## Question

I want the cross second virial coefficient of a nitrogen–methane process-gas feed at 300 K from pair potentials. My notes contain three statements:

1. The unlike dispersion coefficient cannot exceed the geometric mean of the like ones.
2. With one absorption pole per molecule, it follows from the like coefficients and the static polarizabilities.
3. With an arithmetic-mean $\sigma$, this fixes the unlike Lennard-Jones well depth.

How do these follow from one another, and what do they do to $B_{AB}$?

## Answer

The chain below has six problems, each followed by its solution.

**Conventions.** The attraction is $u(r)=-C_6/r^6$ with $C_6>0$. Polarizabilities $\alpha$ are volumes, that is, the SI polarizability divided by $4\pi\varepsilon_0$. I write $C_A$, $C_B$ for the like coefficients and $C_{AB}$ for the unlike one. The molecules are in their electronic ground states, have no permanent dipole, do not overlap, and interact through the unretarded dipole–dipole operator. The potential is averaged over independent, uniformly distributed orientations.

### Problem 1: from excited states to a frequency integral

Molecule $A$ has excitation energies $E_m>0$ and transition strengths $W_m=|\langle m|\mathbf d|0\rangle|^2/(4\pi\varepsilon_0)$. Molecule $B$ has $E_n$ and $W_n$. Show that second-order perturbation theory gives

$$C_{AB}=\frac{3\hbar}{\pi}\int_0^\infty \alpha_A(i\omega)\,\alpha_B(i\omega)\,d\omega .$$

**Solution.** With the $z$ axis along the line between the molecules, the interaction is

$$V=\frac{d_{Ax}d_{Bx}+d_{Ay}d_{By}-2d_{Az}d_{Bz}}{4\pi\varepsilon_0 r^3}.$$

Since permanent dipoles vanish, $V$ couples the ground state to states in which both molecules are excited. Orientation averaging gives each Cartesian component one third of the transition strength and removes products of different components. The squared coefficients of $V$ then contribute $(1+1+4)/9=2/3$, so

$$C_{AB}=\frac23\sum_{m,n}\frac{W_mW_n}{E_m+E_n}.$$

The orientation-averaged polarizability at imaginary frequency is

$$\alpha_A(i\omega)=\frac23\sum_m\frac{E_mW_m}{E_m^2+\hbar^2\omega^2},$$

and likewise for $B$. For positive $p\neq q$, partial fractions give

$$\int_0^\infty\frac{ds}{(p^2+s^2)(q^2+s^2)}=\frac{1}{q^2-p^2}\,\frac{\pi}{2}\left(\frac1p-\frac1q\right)=\frac{\pi}{2pq(p+q)},$$

and continuity covers $p=q$. Put $s=\hbar\omega$, $p=E_m$, $q=E_n$. Each term of the frequency integral becomes

$$\frac3\pi\cdot\frac49\,E_mE_nW_mW_n\cdot\frac{\pi}{2E_mE_n(E_m+E_n)}=\frac23\,\frac{W_mW_n}{E_m+E_n},$$

which is the corresponding term of the perturbation sum.

### Problem 2: the geometric-mean bound

Show that $C_{AB}\le\sqrt{C_AC_B}$, and find the condition for equality.

**Solution.** On the imaginary axis both polarizabilities are real and positive. Define

$$S_A=\int_0^\infty\alpha_A(i\omega)^2d\omega=\frac{\pi C_A}{3\hbar},\qquad S_B=\int_0^\infty\alpha_B(i\omega)^2d\omega=\frac{\pi C_B}{3\hbar}.$$

The integral of a square is nonnegative:

$$0\le\int_0^\infty\left[\frac{\alpha_A(i\omega)}{\sqrt{S_A}}-\frac{\alpha_B(i\omega)}{\sqrt{S_B}}\right]^2d\omega
=2-\frac{2C_{AB}}{\sqrt{C_AC_B}}.$$

This is the bound. It is the Cauchy–Schwarz inequality for the two response functions, and half the integral is the fractional shortfall of $C_{AB}$ below the geometric mean.

Equality requires the bracket to vanish at every frequency, so $\alpha_A(i\omega)$ and $\alpha_B(i\omega)$ must be proportional. Two molecules may differ in the size of their response and still reach the bound. A difference in the frequency dependence puts $C_{AB}$ below it.

### Problem 3: one pole per molecule

Let

$$\alpha_A(i\omega)=\frac{\alpha_A}{1+(\hbar\omega/I_A)^2},\qquad \alpha_B(i\omega)=\frac{\alpha_B}{1+(\hbar\omega/I_B)^2},$$

where $\alpha_A,\alpha_B$ without an argument are static values and $I_A,I_B$ are pole energies. Express $C_{AB}$ through like-pair data.

**Solution.** The integral from Problem 1 with $p=I_A$ and $q=I_B$ gives

$$C_{AB}=\frac3\pi\,\alpha_A\alpha_BI_A^2I_B^2\,\frac{\pi}{2I_AI_B(I_A+I_B)}=\frac32\,\alpha_A\alpha_B\frac{I_AI_B}{I_A+I_B}.$$

For like pairs this becomes $C_A=\tfrac34\alpha_A^2I_A$ and $C_B=\tfrac34\alpha_B^2I_B$. Hence

$$\frac{\alpha_B}{\alpha_A}C_A+\frac{\alpha_A}{\alpha_B}C_B=\frac34\alpha_A\alpha_B(I_A+I_B),\qquad 2C_AC_B=\frac98\alpha_A^2\alpha_B^2I_AI_B.$$

The second expression divided by the first is $C_{AB}$:

$$\boxed{C_{AB}=\frac{2C_AC_B}{(\alpha_B/\alpha_A)C_A+(\alpha_A/\alpha_B)C_B}}$$

Division by $\sqrt{C_AC_B}=\tfrac34\alpha_A\alpha_B\sqrt{I_AI_B}$ gives a second form:

$$C_{AB}=f\sqrt{C_AC_B},\qquad f=\frac{2\sqrt{I_AI_B}}{I_A+I_B}.$$

The shortfall is $1-f=(\sqrt{I_A}-\sqrt{I_B})^2/(I_A+I_B)\ge0$. It vanishes for $I_A=I_B$, where the two response functions are proportional, in agreement with Problem 2.

### Problem 4: the unlike well depth

Each pair has the Lennard-Jones potential

$$u(r)=4\varepsilon\left[\left(\frac{\sigma}{r}\right)^{12}-\left(\frac{\sigma}{r}\right)^6\right].$$

Assume that its attractive coefficient equals the dispersion coefficient for all three kinds of pair, and that $\sigma_{AB}=(\sigma_A+\sigma_B)/2$ (Lorentz rule). Find $\varepsilon_{AB}$ in the single-pole model. Does the Berthelot choice $\varepsilon_{AB}=\sqrt{\varepsilon_A\varepsilon_B}$ respect the bound?

**Solution.** The like coefficients are $C_A=4\varepsilon_A\sigma_A^6$ and $C_B=4\varepsilon_B\sigma_B^6$. Matching the unlike attraction gives

$$4\varepsilon_{AB}\sigma_{AB}^6=f\sqrt{C_AC_B}=4f\sqrt{\varepsilon_A\varepsilon_B}\,\sigma_A^3\sigma_B^3.$$

With the Lorentz rule this becomes

$$\boxed{\varepsilon_{AB}=\sqrt{\varepsilon_A\varepsilon_B}\;\underbrace{\frac{2\sqrt{I_AI_B}}{I_A+I_B}}_{f}\;\underbrace{\frac{64\,\sigma_A^3\sigma_B^3}{(\sigma_A+\sigma_B)^6}}_{g}}$$

The size factor is $g=[2\sqrt{\sigma_A\sigma_B}/(\sigma_A+\sigma_B)]^6$. By the inequality of arithmetic and geometric means, $g\le1$, with equality for $\sigma_A=\sigma_B$.

Without the single-pole assumption, Problem 2 still gives

$$\varepsilon_{AB}\le g\sqrt{\varepsilon_A\varepsilon_B}.$$

The Berthelot choice implies $C_{AB}=\sqrt{C_AC_B}/g$. Under the premises of this problem, the combined Lorentz–Berthelot rules therefore violate the dispersion bound whenever $\sigma_A\ne\sigma_B$.

### Problem 5: from well depth to virial coefficient

For classical particles with a spherical pair potential, the molar second virial coefficient is

$$B(T)=-2\pi N_{\rm Av}\int_0^\infty\left[e^{-u(r)/k_BT}-1\right]r^2dr,$$

where $N_{\rm Av}$ is the Avogadro constant. Evaluate it for the Lennard-Jones potential, and show that where $B<0$, a decrease of $\varepsilon$ at fixed $\sigma$ and $T$ raises $B$.

**Solution.** Set $x=r/\sigma$, $a=4\varepsilon/(k_BT)$ and $B=\tfrac{2\pi}{3}N_{\rm Av}\sigma^3B^*(a)$. Integration by parts has vanishing boundary terms and gives

$$B^*(a)=a\int_0^\infty\left(12x^{-10}-6x^{-4}\right)e^{-ax^{-12}}e^{ax^{-6}}dx.$$

Expand the last exponential in powers of $ax^{-6}$. Its terms are positive and the two integrals converge separately, so summation and integration may be exchanged in each. The substitution $t=ax^{-12}$ gives, for $m>1$,

$$\int_0^\infty x^{-m}e^{-ax^{-12}}dx=\frac1{12}\,a^{-(m-1)/12}\,\Gamma\!\left(\frac{m-1}{12}\right).$$

Therefore

$$B^*(a)=\sum_{n=0}^\infty\frac{1}{n!}\left[a^{(2n+1)/4}\,\Gamma\!\left(\frac{2n+3}{4}\right)-\frac12a^{(2n+3)/4}\,\Gamma\!\left(\frac{2n+1}{4}\right)\right].$$

In the second part replace $n$ by $n-1$, and in the first use $\Gamma(\tfrac{2n+3}{4})=\tfrac{2n-1}{4}\Gamma(\tfrac{2n-1}{4})$. The combined prefactor is $\tfrac{2n-1}{4}-\tfrac n2=-\tfrac14$, so

$$\boxed{B^*(a)=-\frac14\sum_{n=0}^\infty\frac{a^{(2n+1)/4}}{n!}\,\Gamma\!\left(\frac{2n-1}{4}\right)}$$

For the monotonicity, separate the term $n=0$, using $-\tfrac14\Gamma(-\tfrac14)=\Gamma(\tfrac34)$:

$$B^*(a)=a^{1/4}\left[\Gamma(\tfrac34)-H(a)\right],\qquad H(a)=\frac14\sum_{n=1}^\infty\frac{a^{n/2}}{n!}\,\Gamma\!\left(\frac{2n-1}{4}\right).$$

All terms of $H$ are positive and increase with $a$. Let $B^*(a_1)<0$ and $0<a_0<a_1$. If $B^*(a_0)\ge0$, then $B^*(a_0)>B^*(a_1)$ at once. If $B^*(a_0)<0$, both $a^{1/4}$ and $H(a)-\Gamma(\tfrac34)$ are positive and smaller at $a_0$ than at $a_1$. Their product $-B^*$ is then smaller too, and again $B^*(a_0)>B^*(a_1)$.

An upper bound on $\varepsilon_{AB}$ is thus a lower bound on $B_{AB}$, provided that $B$ evaluated at the bound is negative.

### Problem 6: the nitrogen–methane cross coefficient

Let $A$ stand for N₂ and $B$ for CH₄ in a model mixture of spherical Lennard-Jones particles at 300 K. The assumed parameters are:

| Assumed parameter | $A$ (N₂ model) | $B$ (CH₄ model) |
|---|---:|---:|
| $\sigma$ / Å | 3.6 | 3.8 |
| $(\varepsilon/k_B)$ / K | 100 | 150 |
| $I$ / eV | 15 | 13 |

Calculate $B_{AB}$, its lower bound from Problem 2, and the Lorentz–Berthelot value. Then find the second virial coefficient of the equimolar mixture.

**Solution.** The Lorentz rule gives $\sigma_{AB}=$ 3.70 Å. The two correction factors are $f=$ 0.99745 and $g=$ 0.99781. Problem 4 then yields

$$\frac{\varepsilon_{AB}}{k_B}=fg\sqrt{\frac{\varepsilon_A}{k_B}\frac{\varepsilon_B}{k_B}},$$

which is 121.89 K. Setting $f=1$ gives the largest well depth that the dispersion bound allows, and setting $f=g=1$ gives the Lorentz–Berthelot depth. The series of Problem 5 turns each depth into a virial coefficient:

| Pair and rule | $(\varepsilon/k_B)$ / K | $B$ / (cm³/mol) |
|---|---:|---:|
| N₂–N₂ model | 100 | -6.78 |
| CH₄–CH₄ model | 150 | -43.44 |
| N₂–CH₄, single pole | 121.89 | -21.20 |
| N₂–CH₄, dispersion bound | 122.21 | -21.40 |
| N₂–CH₄, Lorentz–Berthelot | 122.47 | -21.58 |

The model's cross coefficient is therefore $B_{AB}=$ -21.20 cm³/mol.

The value at the dispersion bound is negative, so Problem 5 applies: with these like-pair parameters and the Lorentz $\sigma_{AB}$, no pair of response functions can bring the model's $B_{AB}$ below -21.40 cm³/mol. The single-pole result lies above this limit because $I_A\ne I_B$. The Lorentz–Berthelot result lies below it because $\sigma_A\ne\sigma_B$; its unlike dispersion coefficient exceeds the geometric mean by 0.22 %.

Compared with the largest well depth that the dispersion bound allows, the Lorentz–Berthelot depth is too large on both sides of $\sigma_B=\sigma_A$, while the single-pole depth stays below the bound throughout. The three unlike well depths are plotted against $\sigma_B$, with $\sigma_A=$ 3.6 Å and the like-pair well depths and pole energies held at their values in the parameter table. The Lorentz–Berthelot depth does not change with $\sigma_B$, whereas the other two fall as the sizes become more unequal.

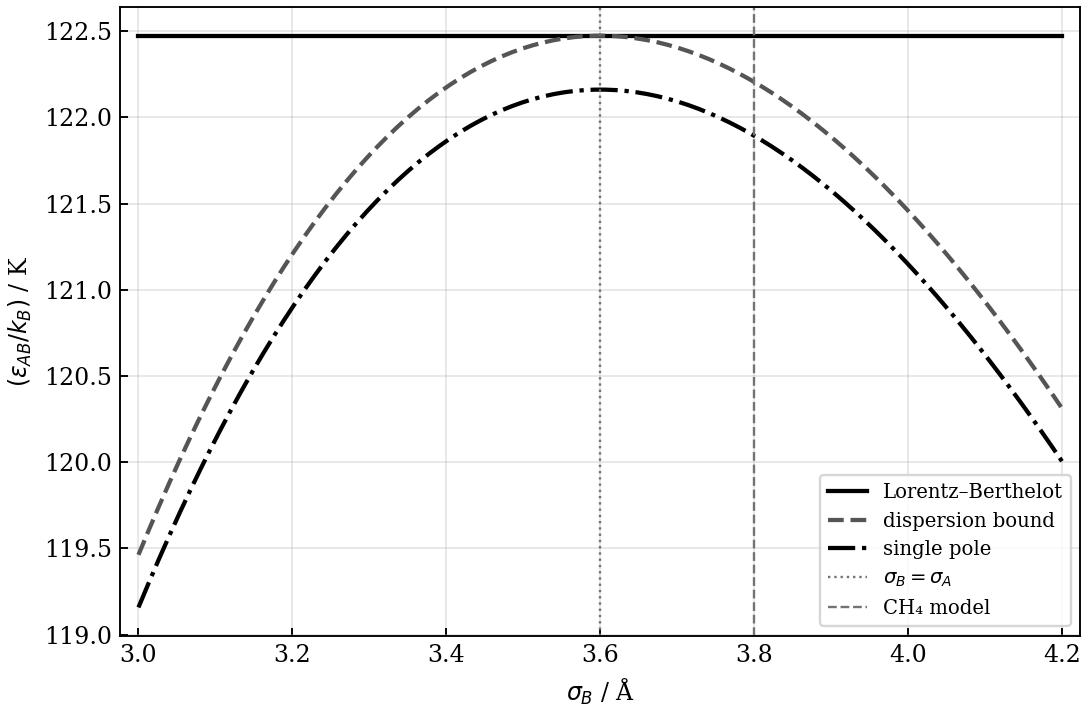

For mole fractions $x_A$ and $x_B$, the mixture coefficient is

$$B_{\rm mix}=x_A^2B_A+2x_Ax_BB_{AB}+x_B^2B_B,$$

where $B_A$ and $B_B$ are the like-pair coefficients. At $x_A=x_B=1/2$ the single-pole rule gives $B_{\rm mix}=$ -23.15 cm³/mol for the model mixture.